# PW91 exchange: limits and nonuniform scaling

## Conventions

We use Hartree atomic units and spin-unpolarized densities $n(\mathbf r)>0$ that are continuous and piecewise smooth. The local Fermi wavevector and the reduced gradient are

$$k=(3\pi^2n)^{1/3},\qquad s=\frac{|\nabla n|}{2kn}.$$

A generalized gradient approximation (GGA) for exchange is specified by its enhancement factor $F(s)$:

$$E_x[n]=-A\int n^{4/3}F(s)\,d^3r,\qquad A=\frac34\left(\frac3\pi\right)^{1/3}.\tag{1}$$

Its local energy per electron is $\varepsilon_x=-An^{1/3}F=-3kF/(4\pi)$. For an infinite sheet, integrals are taken per unit area. The local density approximation (LDA) has $F=1$. The Perdew–Burke–Ernzerhof (PBE) functional has

$$F_{\rm PBE}=1+\kappa-\frac{\kappa}{1+\mu_Ps^2/\kappa},$$

with the defining constants $\kappa$ = 0.804 and $\mu_P$ = 0.21951.

## From B88 to PW91

Becke's functional B88 is defined through the spin densities $n_\sigma$ and $X_\sigma=|\nabla n_\sigma|/n_\sigma^{4/3}$:

$$E_x^{\rm B88}=E_x^{\rm LDA}-\beta\sum_\sigma\int\frac{n_\sigma^{4/3}X_\sigma^2}{1+6\beta X_\sigma\operatorname{arsinh}X_\sigma}\,d^3r,$$

with $\beta$ = 0.0042. Setting $n_\sigma=n/2$ gives $X_\sigma=2^{1/3}|\nabla n|/n^{4/3}=bs$ and $\sum_\sigma n_\sigma^{4/3}=2^{-1/3}n^{4/3}$. Comparison with Eq. (1) then yields

$$F_{\rm B88}=\frac{1+as\operatorname{arsinh}(bs)+cs^2}{1+as\operatorname{arsinh}(bs)},\tag{2}$$

$$b=2(6\pi^2)^{1/3},\qquad a=6\beta b,\qquad c=\frac{\beta b^2}{2^{1/3}A}=\frac{4\pi}{9}a.$$

The values are $b$ = 7.7956, $a$ = 0.19645 and $c$ = 0.2743.

The Perdew–Wang functional PW91 takes these three constants, rounded as printed, and adds one term to the numerator and one to the denominator:

$$F_{\rm PW91}=\frac{1+as\operatorname{arsinh}(bs)+\left(c-pe^{-gs^2}\right)s^2}{1+as\operatorname{arsinh}(bs)+fs^4}.\tag{3}$$

Its further defining constants are $p$ = 0.1508, $g$ = 100 and $f$ = 0.004. Since $c>p$, this factor is positive and continuous for all $s\ge0$.

## The limits of the enhancement factor

**Small gradients.** Subtracting 1 from Eq. (3) cancels the arsinh term in the numerator:

$$F_{\rm PW91}-1=\frac{\left(c-pe^{-gs^2}\right)s^2-fs^4}{1+as\operatorname{arsinh}(bs)+fs^4}.$$

Both the denominator and the exponential are $1+O(s^2)$, so

$$F_{\rm PW91}=1+\mu s^2+O(s^4),\qquad \mu=c-p.\tag{4}$$

Thus $\mu$ = 0.2743 − 0.1508 = 0.1235. To four decimals this equals $10/81$ = 0.12346, the coefficient in the second-order gradient expansion of exchange for a slowly varying electron gas. The same expansion of Eq. (2) gives the coefficient $c$, so the Gaussian term is what lowers it to $\mu$.

**Large gradients.** Here $\operatorname{arsinh}(bs)=\ln(2bs)+o(1)$, so $s\operatorname{arsinh}(bs)$ grows more slowly than $s^2$. The numerator of Eq. (3) is dominated by $cs^2$ and the denominator by $fs^4$. With $\sim$ meaning that the ratio of the two sides tends to 1,

$$F_{\rm PW91}\sim\frac{C}{s^2},\qquad C=\frac cf,\tag{5}$$

and $C$ = 68.6. The other two factors behave as

$$F_{\rm B88}\sim\frac{4\pi}{9}\frac{s}{\ln s},\qquad F_{\rm PBE}\to1+\kappa.\tag{6}$$

**Far tails.** Let $n=n_0e^{-\ell/w}$, where $\ell$ is the distance from a nucleus or from a plane. Then $|\nabla n|=n/w$, and $s=1/(2wk)$ grows as $e^{\ell/3w}$. Inserting Eqs. (5) and (6) into $\varepsilon_x=-3kF/(4\pi)$, with $k^3=3\pi^2n$ and $\ln s\sim\ell/(3w)$, gives

$$\varepsilon_x^{\rm PW91}\sim-9\pi Cw^2n,\qquad \varepsilon_x^{\rm B88}\sim-\frac1{2\ell}.$$

The term $fs^4$ therefore turns the inverse-distance tail of B88 into one that decays like the density.

## Fock exchange stays finite under compression

Nonuniform scaling is the map

$$n_\lambda(x,y,z)=\lambda\,n(\lambda x,y,z).$$

For $\lambda\to\infty$ it compresses the density onto the plane $x=0$. The projected density $N(y,z)=\int n\,dx$ and the electron number $N_e$ do not change, as the substitution $x'=\lambda x$ shows. We assume that $N\le N_{\max}<\infty$ and that each $n_\lambda$ belongs to a closed-shell Kohn–Sham determinant.

Let $\gamma$ be the spin-summed density matrix of that determinant. Its Fock exchange energy is

$$E_x^{\rm F}=-\frac12\iint\frac{n_\lambda(\mathbf r)\,h(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad h=\frac{|\gamma(\mathbf r,\mathbf r')|^2}{2n_\lambda(\mathbf r)}.$$

Orthonormality of the orbitals gives $\int h\,d^3r'=1$, and the Cauchy–Schwarz inequality gives $0\le h\le n_\lambda(\mathbf r')/2$.

Let $\rho\le|\mathbf r-\mathbf r'|$ be the separation projected onto the $yz$ plane, and split the $\mathbf r'$ integral at $\rho=R$.

- For $\rho<R$, use the upper bound on $h$ and integrate over $x'$ first. This part is at most $\tfrac12N_{\max}\int_0^R2\pi\rho\,d\rho/\rho=\pi N_{\max}R$.
- For $\rho\ge R$, the kernel is at most $1/R$. By the normalization of $h$, this part is at most $1/R$.

The sum is smallest at $R=(\pi N_{\max})^{-1/2}$, where it equals $2\sqrt{\pi N_{\max}}$. Hence, for every $\lambda$,

$$\frac{|E_x^{\rm F}[n_\lambda]|}{N_e}\le\sqrt{\pi N_{\max}}.\tag{7}$$

We say that a functional meets the **nonuniform scaling condition** if its $E_x[n_\lambda]$ likewise stays finite as $\lambda\to\infty$.

## What the condition requires of a GGA

Split the reduced gradient of the unscaled density into parts along and across the compression axis:

$$s_1=\frac{|\partial_xn|}{2kn},\qquad s_2=\frac{\sqrt{(\partial_yn)^2+(\partial_zn)^2}}{2kn}.$$

Scaling multiplies $\partial_xn$ by $\lambda^2$, the other two derivatives by $\lambda$, and $kn$ by $\lambda^{4/3}$. At corresponding points the reduced gradient becomes

$$s_\lambda=\lambda^{2/3}\left(s_1^2+s_2^2/\lambda^2\right)^{1/2}.\tag{8}$$

In Eq. (1), $n^{4/3}$ gains a factor $\lambda^{4/3}$ and the substitution $x'=\lambda x$ contributes $1/\lambda$:

$$E_x[n_\lambda]=-A\lambda^{1/3}\int n^{4/3}F(s_\lambda)\,d^3r.\tag{9}$$

The square root of Eq. (8) lets us eliminate the prefactor $\lambda^{1/3}$:

$$E_x[n_\lambda]=-A\int\frac{n^{4/3}}{\left(s_1^2+s_2^2/\lambda^2\right)^{1/4}}\;s_\lambda^{1/2}F(s_\lambda)\,d^3r.\tag{10}$$

To take the limit we adopt two premises:

1. $F$ is continuous and non-negative, and $s^{1/2}F(s)$ tends to a limit $L$, finite or infinite, as $s\to\infty$.
2. $s_1>0$ almost everywhere, and $J=\int n^{4/3}s_1^{-1/2}\,d^3r$ is finite.

By Eq. (8), $s_\lambda\to\infty$ almost everywhere. If $L$ is finite, continuity bounds $s^{1/2}F$ by a constant $M$. The integrand of Eq. (10) is then at most $Mn^{4/3}s_1^{-1/2}$, which is integrable, and dominated convergence gives

$$\lim_{\lambda\to\infty}E_x[n_\lambda]=-ALJ.\tag{11}$$

If $L$ is infinite, the non-negative integrand diverges almost everywhere, and Fatou's lemma gives $E_x[n_\lambda]\to-\infty$. **Under these premises, a GGA meets the scaling condition if and only if $s^{1/2}F(s)$ is bounded.**

Equations (5) and (6) decide each case:

| Functional | $s^{1/2}F$ at large $s$ | Limit of $E_x[n_\lambda]$ |
|---|---|---|
| LDA | $s^{1/2}$ | $-\infty$ |
| PBE | $(1+\kappa)s^{1/2}$ | $-\infty$ |
| B88 | $(4\pi/9)\,s^{3/2}/\ln s$ | $-\infty$ |
| PW91 | $Cs^{-3/2}$ | $0$ |

PW91 meets the condition, while LDA, PBE and B88 violate it. By Eq. (11), a finite nonzero limit would require $F\sim Ls^{-1/2}$ with $L>0$; PW91 decays faster and loses its exchange energy altogether.

## Illustration: a thin channel with exponential tails

Take a model semiconductor channel with one isotropic, spin-degenerate valley and the density

$$n(x)=\frac{N_s}{2w}e^{-|x|/w}.$$

The assumed parameters are a sheet density $N_s$ = 10¹² cm⁻², a decay length $w$ = 1 nm and a uniform relative permittivity $\varepsilon_r$ = 12. The energies below have the form of inverse lengths and are converted by the factor $e^2/(4\pi\varepsilon_0\varepsilon_r)$. Scaling replaces $w$ by $w/\lambda$ at fixed $N_s$.

**GGA energies.** At the centre of the unscaled channel, $k_0=(3\pi^2N_s/2w)^{1/3}$ and $s_0=1/(2wk_0)$ = 0.945. Elsewhere $s_1=s_0e^{|x|/3w}$ and $s_2=0$, so the second premise holds. In the tail at $|x|$ = 12 nm, $s$ = 51.6. There $F_{\rm PW91}$ = 0.0281, against the asymptote $C/s^2$ = 0.0258, while $F_{\rm PBE}$ = 1.80 and $F_{\rm B88}$ = 11.6.

Put $t=e^{-|x|/3w}$, so that $k=k_0t$ and $s=s_0/t$. The fraction of electrons in $dt$ is $3t^2dt$, and Eq. (9) becomes

$$\frac{E_x}{N_e}=-\frac{9k_0}{4\pi}\lambda^{1/3}\int_0^1t^3F\!\left(\frac{\lambda^{2/3}s_0}{t}\right)dt.\tag{12}$$

For PW91, $s^2F$ is bounded, so dominated convergence allows Eq. (5) to be inserted. With $\int_0^1t^5dt=1/6$, this gives $E_x/N_e\sim-9\pi CwN_s/(4\lambda)$, which is −582 meV divided by $\lambda$.

**Fock energy.** The orbitals are $(n/N_s)^{1/2}$ times in-plane plane waves that fill a disc of radius $k_F=\sqrt{2\pi N_s}$. The transverse factor is the bound state of an attractive delta potential, with decay constant $1/(2w)$. The Fermi level lies below the continuum if $k_Fw<1/2$. Here $k_Fw$ = 0.251, and compression lowers it.

Two orbitals whose wavevectors differ by $q$ exchange through $(2\pi/q)G(q)$, where

$$G(q)=\iint\frac{n(x)n(x')}{N_s^2}e^{-q|x-x'|}\,dx\,dx'=\frac1{2(1+qw)}+\frac1{2(1+qw)^2}.$$

The two terms come from points on the same side and on opposite sides of $x=0$. Pairs with $q=2k_Fu$ are weighted by the overlap area of two Fermi discs, $2k_F^2\Omega(u)$, with $\Omega(u)=\arccos u-u\sqrt{1-u^2}$. The spin sum cancels the pair-counting factor $1/2$, leaving

$$\frac{E_x^{\rm F}}{N_e}=-\frac1{N_s}\int\frac{d^2q}{(2\pi)^4}\frac{2\pi}{q}\,G\,2k_F^2\Omega=-\frac{2k_F}{\pi}\int_0^1\Omega(u)\,G(2k_Fu)\,du.\tag{13}$$

As $w/\lambda\to0$, $G\to1$. Since $\int_0^1\Omega\,du=2/3$, the limit is $-4k_F/(3\pi)$, or −12.8 meV.

**Results.** Equations (12) and (13) give the model's exchange energy per electron in meV:

| $\lambda$ | Fock | LDA | PBE | B88 | PW91 |
|---|---|---|---|---|---|
| $1$ | −10.6 | −11.4 | −14.1 | −14.2 | −14.1 |
| 10 | −12.5 | −24.5 | −42.0 | −61.3 | −34.9 |
| 100 | −12.7 | −52.8 | −94.9 | −372 | −6.73 |
| 1000 | −12.8 | −114 | −205 | −2730 | −0.610 |

With $N_{\max}=N_s$, the bound (7) on the magnitude is 21.3 meV. All four approximations exceed it at $\lambda$ = 10. Under further compression LDA, PBE and B88 diverge, whereas PW91 turns back and vanishes as $1/\lambda$. PW91 thus meets the scaling condition in this channel, but its limit is zero while the Fock limit is −12.8 meV per electron.

The magnitude of the PW91 energy passes through a maximum and then drops below the Fock curve, which levels off under the bound (7), while LDA, PBE and B88 keep growing. The curves show $|E_x|/N_e$ from Eqs. (12) and (13) against $\lambda$ on logarithmic axes, for $N_s$ = 10¹² cm⁻², $\varepsilon_r$ = 12 and an unscaled decay length $w$ = 1 nm.

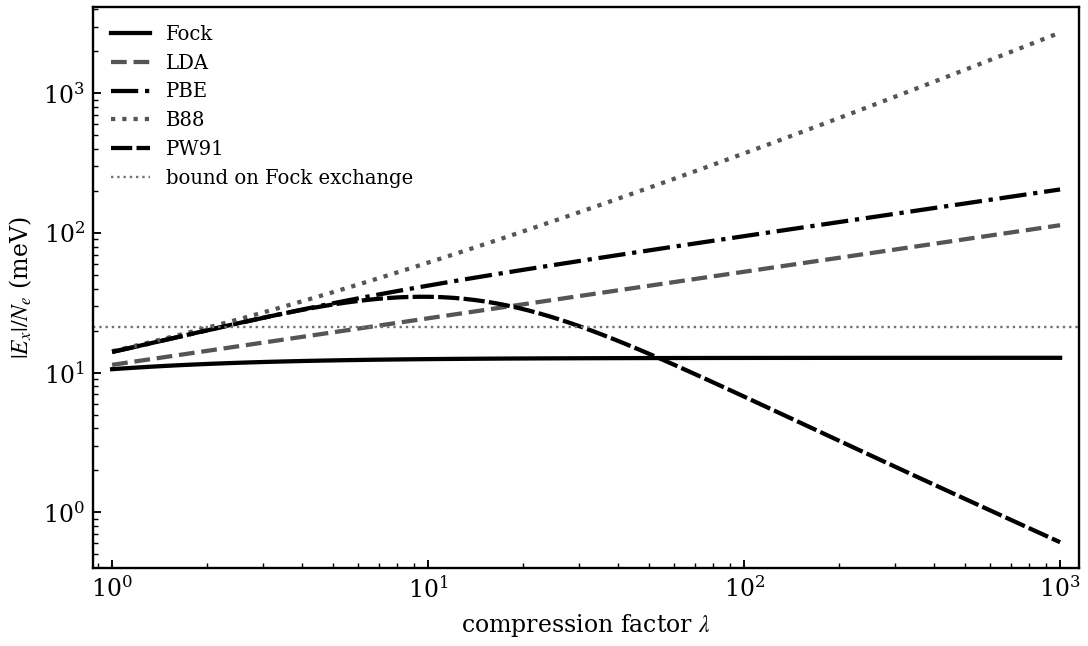

